Dear colleague,

Take an infinite network in which every site is the common corner of two triangles and there are no other loops. With one orbital per site and uniform nearest-neighbour hopping, it keeps one third of its states in a single flat level. The remaining two thirds form a band shaped like that of a tree with three neighbours per site. I derive the Green's function of the tree first, carry it over to the triangles, and finish with numbers for a kagome-type model that you can set beside your work on CoSn.

## Premises and conventions

The Bethe lattice is the infinite connected graph without closed loops in which each site has $z$ neighbours. I take an integer $z\ge3$ and write $q=z-1$ for the number of ways to continue a path without stepping back. Each site carries one orbital of energy zero, and the orbitals are orthonormal. The electrons do not interact, and densities of states are counted per site and per spin direction. With the same hopping energy $t>0$ on each bond $\langle ij\rangle$, the Hamiltonian is

$$H=-t\sum_{\langle ij\rangle}\big(|i\rangle\langle j|+|j\rangle\langle i|\big).\tag{1}$$

For a normalised state with amplitudes $\psi_i$, the inequality $2|\psi_i||\psi_j|\le|\psi_i|^2+|\psi_j|^2$, summed over bonds, gives $|\langle\psi|H|\psi\rangle|\le zt$. Thus $H$ is bounded and self-adjoint, with norm at most $zt$, and the same holds if bonds are removed.

I use the complex energy $w=E+i\eta$ with $\eta>0$ and define the retarded Green's function as $G(w)=(w-H)^{-1}$. By the spectral theorem this operator exists, has norm at most $1/\eta$, and has at any site $0$ the diagonal element

$$G_{00}(w)=\int\frac{\rho(E')\,dE'}{w-E'}.\tag{2}$$

The local density of states $\rho$ has total weight one and may contain delta functions. All sites are equivalent, so $\rho$ is the same on each. The imaginary part of (2) is

$$\rho_\eta(E)\equiv-\frac1\pi\,\mathrm{Im}\,G_{00}(E+i\eta)=\int\frac{\eta/\pi}{(E-E')^2+\eta^2}\,\rho(E')\,dE'.\tag{3}$$

At finite $\eta$ you therefore have the density convolved with a Lorentzian of half-width $\eta$, and the limit $\eta\to0$ returns $\rho$. An isolated delta function in $\rho$ appears as a pole of $G_{00}$ whose residue is its weight.

## Cutting the tree into branches

Remove site $0$. Since there are no loops, the lattice falls into $z$ identical, disconnected branches. Each has a root $j$, formerly a neighbour of $0$, which now has $q$ neighbours. Let $H_b$ be the Hamiltonian of one branch, and define the branch function

$$g(w)=\langle j|(w-H_b)^{-1}|j\rangle .$$

The vector $\psi=G|0\rangle$ has components $\psi_i=G_{i0}$ and solves $(w-H)\psi=|0\rangle$. At site $0$ this equation reads

$$w\psi_0+t\sum_{j}\psi_j=1,$$

where the sum runs over the $z$ roots. Call $\psi^{(j)}$ the part of $\psi$ that lies on the branch with root $j$. That branch is joined to the rest by the single bond from $j$ to $0$, so on it the equation reads

$$(w-H_b)\psi^{(j)}+t\psi_0|j\rangle=0 .$$

Solving for $\psi^{(j)}$ and taking its component at the root gives

$$\psi^{(j)}=-t\psi_0\,(w-H_b)^{-1}|j\rangle,\qquad \psi_j=-tg\,\psi_0 .\tag{4}$$

I insert this in the equation at site $0$ and use $\psi_0=G_{00}$:

$$G_{00}=\frac1{w-zt^2g}.\tag{5}$$

Now apply the same argument to a branch. Removing its root leaves $q$ branches, each a copy of the original one, so

$$g=\frac1{w-qt^2g}.\tag{6}$$

Equation (4) also says that $\psi$ on a branch is proportional to the response of that branch to a source at its own root. The cut can then be repeated one site further out, and each outward step multiplies the amplitude by $-tg$. For a site $n$ bonds away from $0$,

$$G_{n0}=(-tg)^n\,G_{00}.\tag{7}$$

## The continued fraction selects the root

Equation (6) is a quadratic with two roots. To decide between them, I cut the branch off after $N$ generations, counting the root as the first, and call its root function $g_N$. The argument that gave (6) now gives

$$g_{N+1}=\frac1{w-qt^2g_N},\qquad g_0=0,\tag{8}$$

so that the $g_N$ are the successive approximants of the continued fraction

$$\cfrac1{w-\cfrac{qt^2}{w-\cfrac{qt^2}{w-\cdots}}}\;.$$

These approximants converge to the function $g$ of the infinite branch. To see this, let $H_N$ be $H_b$ with the bonds beyond generation $N$ removed, and use the resolvent identity

$$(w-H_b)^{-1}-(w-H_N)^{-1}=(w-H_N)^{-1}(H_b-H_N)(w-H_b)^{-1}.$$

The vector $\phi=(w-H_b)^{-1}|j\rangle$ has finite norm, and $H_b-H_N$ acts on its part $\phi_{\ge N}$ in generations $N$ and beyond. Hence $|g-g_N|\le(zt/\eta)\,\|\phi_{\ge N}\|$, which tends to zero because the tail of a convergent sum does.

The substitution $g_N=D_{N-1}/D_N$ turns the nonlinear recursion (8) into a linear difference equation with constant coefficients:

$$D_{N+1}=wD_N-qt^2D_{N-1},\qquad D_{-1}=0,\quad D_0=1.\tag{9}$$

A trial solution $D_N=\mu^N$ requires $\mu^2-w\mu+qt^2=0$. The two roots are

$$\mu_\pm=\frac{w\pm R}{2},\qquad R(w)=\sqrt{w-W}\,\sqrt{w+W},\qquad W=2\sqrt q\,t.\tag{10}$$

Each square root in $R$ is the principal one. For $\eta>0$ each has an argument between $0$ and $\pi/2$, so $\mathrm{Im}\,R>0$ and therefore $\mathrm{Im}\,\mu_+>0$. The sum and product of the roots are $w$ and $qt^2$, which gives $w=\mu_++qt^2/\mu_+$. The imaginary part of this relation is

$$\eta=\left(1-\frac{qt^2}{|\mu_+|^2}\right)\mathrm{Im}\,\mu_+ .$$

The bracket must be positive, so $|\mu_+|>\sqrt q\,t>|\mu_-|$. The ratio $r=\mu_-/\mu_+$ thus has modulus below one throughout the upper half-plane.

The combination of the two solutions that meets the starting values in (9) is $D_N=(\mu_+^{N+1}-\mu_-^{N+1})/(\mu_+-\mu_-)$. It follows that

$$g_N=\frac1{\mu_+}\,\frac{1-r^N}{1-r^{N+1}}.\tag{11}$$

As $N\to\infty$ the powers of $r$ vanish, leaving

$$g(w)=\frac1{\mu_+}=\frac{2}{w+R}=\frac{w-R}{2qt^2}.\tag{12}$$

This is also the root that makes $\psi$ normalisable. There are $zq^{n-1}$ sites at distance $n\ge1$, so by (7) the squared norm is a geometric series of ratio $qt^2|g|^2$. That ratio is $|r|<1$ for $g=1/\mu_+$, whereas the other root, $1/\mu_-$, would give $1/|r|>1$.

## Green's function and density of states

Insert (12) in (5). The denominator becomes $w-z(w-R)/(2q)$, and $2q-z=z-2$, so

$$G_{00}(w)=\frac{2q}{(z-2)w+zR}=\frac{zR-(z-2)w}{2(w^2-z^2t^2)}.\tag{13}$$

For the second form I multiplied above and below by $zR-(z-2)w$ and used $R^2=w^2-4qt^2$ together with $z^2-(z-2)^2=4q$. These give $z^2R^2-(z-2)^2w^2=4q(w^2-z^2t^2)$.

On approaching the real axis from above, the definition (10) yields

$$R\to\begin{cases}i\sqrt{W^2-E^2},&|E|\le W,\\ \mathrm{sgn}(E)\sqrt{E^2-W^2},&|E|>W.\end{cases}$$

The denominator in the first form of (13) then has no real zero. For $|E|>W$ its two terms have the same sign, for $|E|<W$ it has a nonzero imaginary part, and at $E=\pm W$ it equals $\pm(z-2)W$. Thus $G_{00}$ has a continuous boundary value, and $\rho$ contains no delta function. In particular, the zeros of $w^2-z^2t^2$ in the second form are cancelled by zeros of the numerator.

For $|E|>W$ the boundary value is real and the density vanishes. For $|E|\le W$ the imaginary part comes from the term $zR$, and (3) gives

$$\boxed{\;\rho(E)=\frac{z\sqrt{4(z-1)t^2-E^2}}{2\pi\,(z^2t^2-E^2)},\qquad |E|\le2\sqrt{z-1}\,t.\;}\tag{14}$$

Equations (13) and (14) hold under the premises stated above: an infinite tree with $z\ge3$, one orbital per site, uniform nearest-neighbour hopping and no interaction. Since the site orbitals span the state space and all have this density, the spectrum of $H$ is the interval $[-W,W]$. The identity $z^2t^2-W^2=(z-2)^2t^2$ shows that the energies $\pm zt$ lie outside it. The denominator of (14) is therefore positive across the band, and the density vanishes as a square root at both edges.

To find the shape between the edges, regard $\ln\rho$ as a function of $E^2$:

$$\frac{d\ln\rho}{d(E^2)}=-\frac1{2(W^2-E^2)}+\frac1{z^2t^2-E^2}.$$

This derivative changes from positive to negative at $E^2=2W^2-z^2t^2=[8(z-1)-z^2]\,t^2$. That value is positive for $3\le z\le6$, so these lattices have two maxima with a dip between them. For $z\ge7$ there is a single maximum at $E=0$. For $z=3$ the maxima lie at $E=\pm\sqrt7\,t$.

You can check the coefficients by counting walks. Iterating (6) at large $w$ gives $g=1/w+qt^2/w^3+\dots$, and (5) then gives

$$G_{00}=\frac1w+\frac{zt^2}{w^3}+\frac{(z^2+zq)\,t^4}{w^5}+\dots$$

By (2), the coefficient of $w^{-n-1}$ is the $n$th moment of $\rho$. It also equals $\langle0|H^n|0\rangle$, which is $(-t)^n$ times the number of closed walks of $n$ steps. There are $z$ closed walks of two steps. Of four steps, there are $z^2$ that return to $0$ halfway and $zq$ that reach distance two, in agreement with the expansion.

## Many neighbours

The second moment is $zt^2$, so it stays fixed as $z$ grows if we set $t=t_*/\sqrt z$ with $t_*$ constant. Substituting in (14) and dividing above and below by $z$ gives, at fixed $|E|<2t_*$,

$$\rho(E)=\frac{\sqrt{4(1-1/z)\,t_*^2-E^2}}{2\pi\,(t_*^2-E^2/z)}\;\longrightarrow\;\frac{\sqrt{4t_*^2-E^2}}{2\pi t_*^2}\qquad(z\to\infty).\tag{15}$$

The limit is a semicircle of half-width $2t_*$. Both $zt^2$ and $qt^2$ tend to $t_*^2$, so (5) and (6) merge into the single equation $G_{00}=1/(w-t_*^2G_{00})$.

## From the tree to the triangles

Place a new site on each bond of the tree, and join two new sites when their bonds share an end. The resulting network is the line graph of the tree, and each of its sites has $2q$ neighbours. For $z=3$, the three bonds that meet at a tree site become a triangle, and each new site is the common corner of two triangles. This is the triangle Husimi cactus. The same construction applied to the honeycomb net gives the kagome net. My model of a kagome layer is the cactus, which keeps the corner-sharing triangles and the four neighbours per site and omits the hexagons.

On the line graph I again take one orbital of energy zero per site and the matrix element $-t$ between neighbours. I call this Hamiltonian $H_L$, with Green's function $G^L=(w-H_L)^{-1}$, and keep $z$ general for now.

The two lattices are linked by the incidence matrix $B$, with $B_{ie}=1$ if tree site $i$ is an end of bond $e$ and $B_{ie}=0$ otherwise. The product $BB^T$ acts on tree sites. Its diagonal elements are $z$, and its off-diagonal elements are $1$ between neighbours. The product $B^TB$ acts on bonds. Its diagonal elements are $2$, and its off-diagonal elements are $1$ between bonds with a common end. The remaining elements vanish, so

$$H=zt-tBB^T,\qquad H_L=2t-tB^TB.\tag{16}$$

Introduce the shifted energies $s=w-2t$ and $w'=w+(z-2)t$, which obey $w'-zt=s$. Then

$$w-H_L=s+tB^TB,\qquad w'-H=s+tBB^T .$$

The inverses of these two operators are related by

$$G^L(w)=\frac1s\left[1-tB^TG(w')B\right].\tag{17}$$

To verify this, note that $(s+tB^TB)B^T=B^T(s+tBB^T)$. Multiplying the square bracket from the left by $s+tB^TB$ therefore gives $s+tB^TB-tB^TB=s$, as required.

Take the bond $e$ that joins tree sites $0$ and $1$, so that $B|e\rangle=|0\rangle+|1\rangle$. The two ends are equivalent, which gives $G_{11}=G_{00}$ and $G_{01}=G_{10}$. The diagonal element of (17) is then

$$G^L_{ee}(w)=\frac1s\left[1-2tG_{00}(w')-2tG_{10}(w')\right].$$

The equation at site $0$ reads $w'G_{00}+ztG_{10}=1$ and eliminates $G_{10}$. The bracket becomes $1-2/z+(2/z)(w'-zt)G_{00}$, and with $w'-zt=s$ we arrive at

$$\boxed{\;G^L_{ee}(w)=\frac{1-2/z}{w-2t}+\frac2z\,G_{00}\big(w+(z-2)t\big).\;}\tag{18}$$

At $w=2t$ the argument of $G_{00}$ is $zt$, which lies outside the spectrum of the tree, so the second term is regular there. The first term is thus an isolated pole of weight $1-2/z$, and this level is the flat band. The second term is the band of the tree, shifted by $-(z-2)t$ and carrying the weight $2/z$. Its upper edge is at $W-(z-2)t$, so the flat band lies above it by the gap

$$\Delta=zt-W=(\sqrt q-1)^2\,t .$$

For the cactus, $z=3$, the gap is $(3-2\sqrt2)\,t$, and (14) and (18) give

$$\rho^L(E)=\frac13\,\delta(E-2t)+\rho_c(E),\qquad \rho_c(E)=\frac{\sqrt{8t^2-(E+t)^2}}{\pi\,(2t-E)(E+4t)}.\tag{19}$$

The continuum $\rho_c$ occupies $|E+t|\le2\sqrt2\,t$ and is zero elsewhere. Reversing the sign of the hopping replaces $H_L$ by $-H_L$, which mirrors the spectrum about $E=0$ and puts the flat band at the bottom with the same weight.

Walk counting tests (19) as well. The continuum is symmetric about $-t$, with weight $2/3$ and variance $3t^2$. The first three moments of $\rho^L$ are therefore

$$\tfrac13(2t)+\tfrac23(-t)=0,\qquad \tfrac13(4t^2)+\tfrac23(4t^2)=4t^2,\qquad \tfrac13(8t^3)+\tfrac23(-10t^3)=-4t^3 .$$

They match the zero on-site energy, the four neighbours, and the four closed three-step walks, which go round two triangles in two directions.

## The states in the flat band

By the spectral theorem, the projector $P$ onto the flat band is the residue of $G^L$ at $w=2t$. From (17),

$$P=1-tB^TG(zt)B .$$

At the energy $zt$ we have $R=(z-2)t$, so (12) and (13) give $g=1/(qt)$ and $tG_{00}=q/[z(q-1)]$. The factor per step in (7) is then $\lambda=-tg=-1/q$.

Consider two sites of the line graph that are $n\ge1$ steps apart. The four distances between the ends of the corresponding tree bonds are $n-1$, $n$, $n$ and $n+1$. The element of $P$ between the two sites is consequently

$$P_n=-tG_{00}\,\lambda^{n-1}(1+\lambda)^2=\left(1-\frac2z\right)\left(-\frac1q\right)^n .\tag{20}$$

By (18), the last expression holds for $n=0$ too. The trace of $P$ is a sum of equal positive terms over infinitely many sites, so the level is infinitely degenerate.

On the cactus, the normalised state $P|e\rangle/\sqrt{P_0}$ has amplitude $(-1/2)^n/\sqrt3$ at distance $n$ from $e$. Each triangle has one corner at some distance $n$ and two at distance $n+1$, so its three amplitudes sum to zero. This says that $B$ annihilates the state, and (16) confirms that its energy is $2t$. With $2^{n+1}$ sites at distance $n\ge1$, the probability in that shell is $\tfrac23\,2^{-n}$. The shells together hold $2/3$, and the central site holds the remaining $1/3$.

## A second route to the weight

You can also obtain the pole without the incidence matrix. Group the sites of the line graph into shells by their distance $n$ from $e$, so that shell $n\ge1$ has $2q^n$ sites. Each of these has one neighbour in the previous shell, $q-1$ in its own and $q$ in the next.

The normalised uniform superpositions over the shells are therefore mapped among themselves by $H_L$ and form a chain. Its first hopping element is $-\sqrt{2q}\,t$, and the later ones are $-\sqrt q\,t$. Its on-site energy is zero for $n=0$ and $-(q-1)t=-(z-2)t$ for $n\ge1$. The part of the chain with $n\ge1$ thus generates the continued fraction of (8) with $w'$ in place of $w$. Cutting off the first site as in (4) gives

$$G^L_{ee}(w)=\frac1{w-2qt^2g(w')}.\tag{21}$$

At $w=2t$ we have $g(w')=1/(qt)$, and the denominator vanishes. Writing (6) as $w'=1/g+qt^2g$ and differentiating gives $dg/dw'=-1/[q(q-1)t^2]$ at that point. The residue of (21) is then

$$\frac1{1+2/(q-1)}=\frac{q-1}{q+1}=1-\frac2z,$$

in agreement with (18).

## Numbers for the kagome-type model

I take the cactus with an assumed hopping energy $t$ of 100 meV and an assumed Lorentzian broadening of half-width $\eta$ equal to 5 meV. Energies are measured from the on-site level. Both parameters belong to the model, so the numbers that follow are the model's and are not properties of CoSn.

By (19), the continuum runs from -382.8 meV to 182.8 meV. Its maxima lie at $E=(-1\pm\sqrt7)\,t$, that is, at -364.6 meV and 164.6 meV. The flat band lies at 200.0 meV, above a gap $\Delta$ of 17.2 meV.

The broadened spectrum follows from (18) at finite $\eta$, with the first form of (13) at $z=3$:

$$\rho^L_\eta(E)=\frac{\eta}{3\pi\,[(E-2t)^2+\eta^2]}-\frac2{3\pi}\,\mathrm{Im}\,\frac{4}{w'+3R(w')},\qquad w'=E+t+i\eta .\tag{22}$$

The first term is the broadened flat band and the second is the broadened continuum. The table gives both, next to the unbroadened $\rho_c$, in states per eV per site and per spin direction.

Does the gap survive the broadening? The plot shows (22) and its two terms on a logarithmic scale for $t$ = 100 meV and $\eta$ = 5 meV, with the edges of the unbroadened continuum marked. The lower maximum of the continuum remains distinct, but the tail of the flat band fills the gap of 17.2 meV and turns the upper maximum into a shoulder of the peak at 200.0 meV.

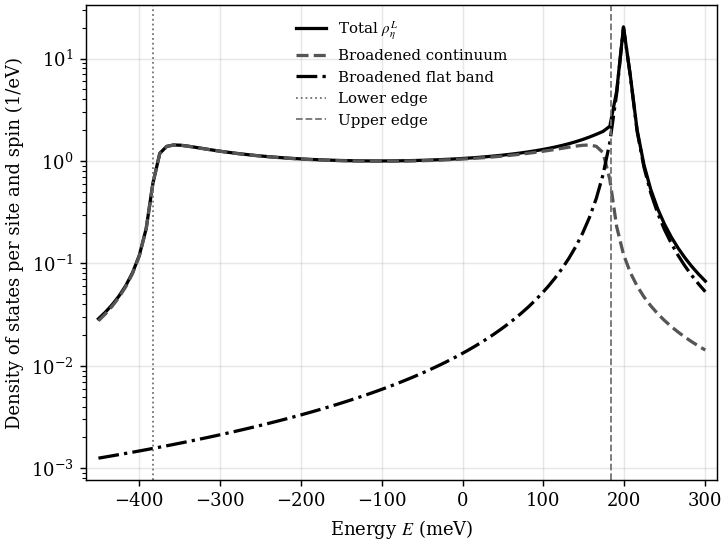

| Position | $E$ (meV) | $\rho_c$ | Broadened continuum | Broadened flat band |
|---|---|---|---|---|
| Band centre | -100.0 | 1.00 | 0.994 | 0.00589 |
| Upper maximum | 164.6 | 1.59 | 1.40 | 0.414 |
| Middle of the gap | 191.4 | 0 | 0.209 | 5.38 |
| Flat band | 200.0 | 0 | 0.115 | 21.2 |

Suppose you extract the weight of the flat band from this spectrum by integrating over a window centred on the peak and reaching down to the middle of the gap. Its limits are $E_\pm=2t\pm\Delta/2$. Integrating the Lorentzian in (3) between them gives the area

$$A=\frac2{3\pi}\arctan\frac{\Delta}{2\eta}+\frac1\pi\int\rho_c(E')\left[\arctan\frac{E_+-E'}{\eta}-\arctan\frac{E_--E'}{\eta}\right]dE' .\tag{23}$$

The flat band contributes 0.221 and the tail of the continuum 0.00212, for a total of 0.223 states per site and per spin direction. This is less than $1/3$, because the window contains the fraction $(2/\pi)\arctan(\Delta/2\eta)$, here 0.664, of the broadened flat band. Subtracting the continuum's contribution from the area and dividing by that fraction gives you back the flat-band weight of $1/3$.